Film stress from a short, wide cantilever: the clamping factor

PROBLEM

Silver is evaporated onto one face of a glass cantilever of free length L = 5 mm, width b = 40 mm and thickness h = 0.15 mm, clamped along its whole width. The glass is a model isotropic solid with an assumed Young's modulus E = 70 GPa and an assumed Poisson ratio ν = 0.22.

A laser beam is reflected at near-normal incidence from the centre line, a = 4 mm from the clamp, onto a detector at a distance H = 1 m. Between the start of deposition and a film thickness t = 50 nm the spot moves by s = 0.14 mm, in the sense that corresponds to the free end moving towards the coated side. The temperature is the same at both readings.

Use these premises:

• The film is uniform, adheres to the glass and carries an equal-biaxial mean stress σ, positive in tension. The film force per unit width is f = σt.
• The glass obeys Hooke's law and linear Kirchhoff plate theory: normals stay straight and normal, the stress normal to the plate is zero, and deflections are small compared with h.
• The film force acts in the surface of the glass. The stiffness of the film and all weights are left out.
• The short, wide cantilever is modelled as infinitely wide: nothing varies or moves along its width.

(a) Derive the curvature produced by f in a strip that curls freely.

(b) Derive the curvature of the wide cantilever, which is held flat across its width, and the ratio of the two curvatures.

(c) Find f and σ from the reading. What stress would the calibration for free curling give?

(d) A narrower cantilever has free side edges. In one cross-section its transverse and longitudinal curvatures, each averaged over the width, are in the ratio r = 0.4. Find the error of each calibration when it is applied to the mean longitudinal curvature there.

(e) For the wide cantilever, check the smallness of the deflection and bound the change of film stress caused by the deformation of the glass. Give the film the room-temperature elastic constants of bulk Ag, C₁₁ = 123.99 GPa, C₁₂ = 93.67 GPa and C₄₄ = 46.12 GPa (compiled values listed by Blaschke).

SOLUTION

(a) Free curling

Let x run along the length from the clamp, y across the width, and z from the midplane of the glass towards the film, which lies at z = h/2. The deflection w is positive along z. The curvatures κx = ∂²w/∂x² and κy = ∂²w/∂y² are then positive when the coated face is concave.

With midplane strains ex and ey, the strains in the glass are

εx = ex − zκx,  εy = ey − zκy.  (1)

Hooke's law in plane stress gives

σx = E(εx + νεy)/(1 − ν²),  σy = E(εy + νεx)/(1 − ν²).  (2)

Integrate σx over −h/2 ≤ z ≤ h/2 and add the film force. The term odd in z drops out, leaving the force per unit width

Nx = Eh(ex + νey)/(1 − ν²) + f.  (3)

For the bending moment per unit width, integrate zσx, using ∫z² dz = h³/12, and add the film force times its lever arm h/2. Doing the same for y gives

Mx = −D(κx + νκy) + fh/2,
My = −D(κy + νκx) + fh/2,  (4)

where D = Eh³/[12(1 − ν²)]. The midplane strains do not enter the moments.

A free strip has no load on any edge. The uniform, untwisted state with all forces and moments zero satisfies both equilibrium and the edge conditions. Setting Mx = My = 0 gives κx = κy = κ_free, with D(1 + ν)κ_free = fh/2. Since 1 − ν² = (1 − ν)(1 + ν),

κ_free = 6f(1 − ν)/(Eh²).  (5)

This is Stoney's formula.

(b) Strip held flat across its width

The clamp imposes w = 0 and ∂w/∂x = 0 along x = 0, so κy = 0 there. In the infinitely wide plate w does not depend on y, and κy = 0 holds everywhere.

With no transverse load, equilibrium requires d²Mx/dx² = 0. At the free end both the moment Mx and the shear force dMx/dx vanish, so Mx = 0 along the whole length. Equation (4) gives Dκx = fh/2, that is

κ_flat = 6f(1 − ν²)/(Eh²).  (6)

The curvature is uniform, and the shape that meets the clamp conditions is w = κ_flat x²/2. Dividing (6) by (5) gives the clamping factor

κ_flat/κ_free = 1 + ν.  (7)

Its origin is visible in (4). In the free strip the transverse curvature supplies the part Dνκy of the moment that balances fh/2. In the flat strip that part is missing, and κx has to be larger.

The transverse moment in the flat strip does not vanish:

My = fh/2 − Dνκ_flat = (1 − ν)fh/2.  (8)

This is the moment per unit length that would have to act along the side edges of a finite strip to keep it flat.

(c) Film force and stress

At the laser spot the slope of the cantilever is θ = κ_flat a. The reflected beam turns by 2θ, so for small angles s = 2Hθ. Hence

κ_flat = s/(2Ha) = 0.14 mm/(2 × 1 m × 4 mm) = 0.0175 m⁻¹.

The stiffness factor of the glass is

Eh² = 70 GPa × (0.15 mm)² = 1575 N.

Solving (6) for the film force,

f = Eh²κ_flat/[6(1 − ν²)] = 1575 N × 0.0175 m⁻¹/(6 × 0.9516) = 4.83 N/m,

σ = f/t = 4.83 N/m ÷ 50 nm = 96.5 MPa.

The coated face is concave, so the stress is tensile. These values rest on the assumed constants of the model glass. By (8), the transverse moment is My = 2.82 × 10⁻⁴ N·m per metre.

Inserting the same measured curvature in (5) would give the apparent values

f_app = Eh²κ_flat/[6(1 − ν)] = 1575 N × 0.0175 m⁻¹/(6 × 0.78) = 5.89 N/m,

σ_app = f_app/t = 118 MPa.

The ratio σ_app/σ is 1 + ν = 1.22. The calibration for free curling thus overstates the stress by 22 %, a fraction independent of E, h and t. On a freely curling strip of the same glass, the actual film force would produce κ_free = 0.0143 m⁻¹.

(d) Finite width

Cut the cantilever across its width at any x. The part beyond the cut carries no external load, so the total bending moment on the cut, ∫Mx dy, is zero. Let ⟨ ⟩ denote the average over the width. Averaging the first of equations (4) gives

⟨κx⟩ + ν⟨κy⟩ = 6f(1 − ν²)/(Eh²).

With r = ⟨κy⟩/⟨κx⟩ this becomes

f = Eh²⟨κx⟩(1 + νr)/[6(1 − ν²)].  (9)

Equation (9) reduces to (6) for r = 0 and to (5) for r = 1. Applied to ⟨κx⟩, the flat calibration returns f/(1 + νr) and the free calibration returns f(1 + ν)/(1 + νr). For 0 ≤ r ≤ 1 the two results therefore bracket the true force.

The ratio r runs from 0 (held flat) to 1 (free curling) in the plot, which shows the relative error in f of each calibration for ν = 0.22. The flat calibration is exact at r = 0 and falls to 18 % below the true force at r = 1, while the free calibration starts 22 % too high and becomes exact at r = 1. The vertical line marks the cross-section of the narrower cantilever, where neither is exact.

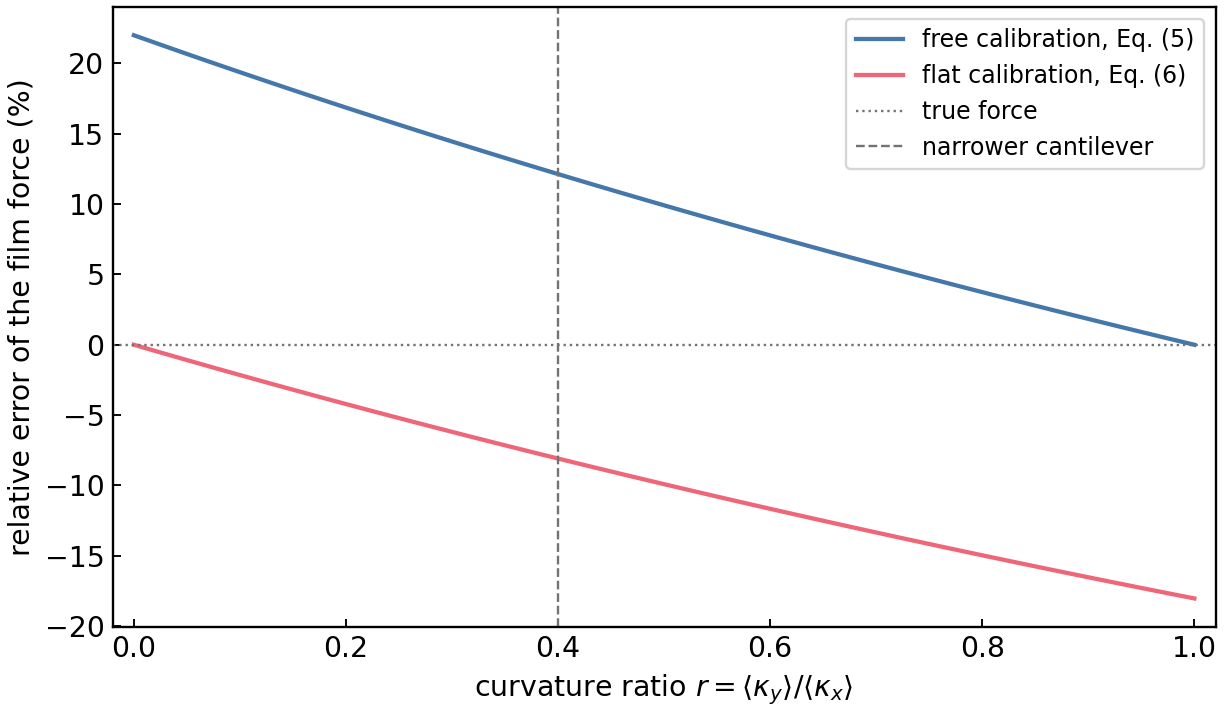

For r = 0.4, 1 + νr = 1.088. The flat calibration is then too low by 8.1 %, and the free calibration is too high by 12 %.

(e) Checks on the premises

The free end of the wide cantilever is deflected by

w(L) = κ_flat L²/2 = 0.0175 m⁻¹ × (5 mm)²/2 = 219 nm.

This is 0.15 % of h, as the premise of small deflection requires.

In the wide cantilever ey = 0 and κy = 0, so εy = 0. The free end requires Nx = 0, and (3) gives ex = −f(1 − ν²)/(Eh). By (6), bending adds −hκ_flat/2 = −3f(1 − ν²)/(Eh) at the coated face. The strain there is

εx = −4f(1 − ν²)/(Eh) = −(2/3)hκ_flat = −1.75 × 10⁻⁶.  (10)

The stiffness tensor of a cubic crystal, acting on strains with the norm |ε|² = Σεij², has the eigenvalues

C₁₁ + 2C₁₂ = 311 GPa,
2C₄₄ = 92.2 GPa,
C₁₁ − C₁₂ = 30.3 GPa.

Call the largest C_max. The elastic energy density of a strain is at most C_max|ε|²/2 for any grain orientation, and relaxation of the film along its normal cannot raise it. The in-plane stiffness of the film is therefore at most C_max. Imposing the whole strain (10) on the film changes each component of its mean stress by

|Δσ| ≤ C_max|εx| = 311 GPa × 1.75 × 10⁻⁶ = 0.54 MPa.

Relative to the stress itself,

|Δσ|/σ ≤ 4C_max t(1 − ν²)/(Eh) = 0.56 %.

This bound is less than a thirtieth of the 22 % by which the free calibration overstates the stress. The result for the model cantilever is a tensile film stress of 96.5 MPa, obtained from (6).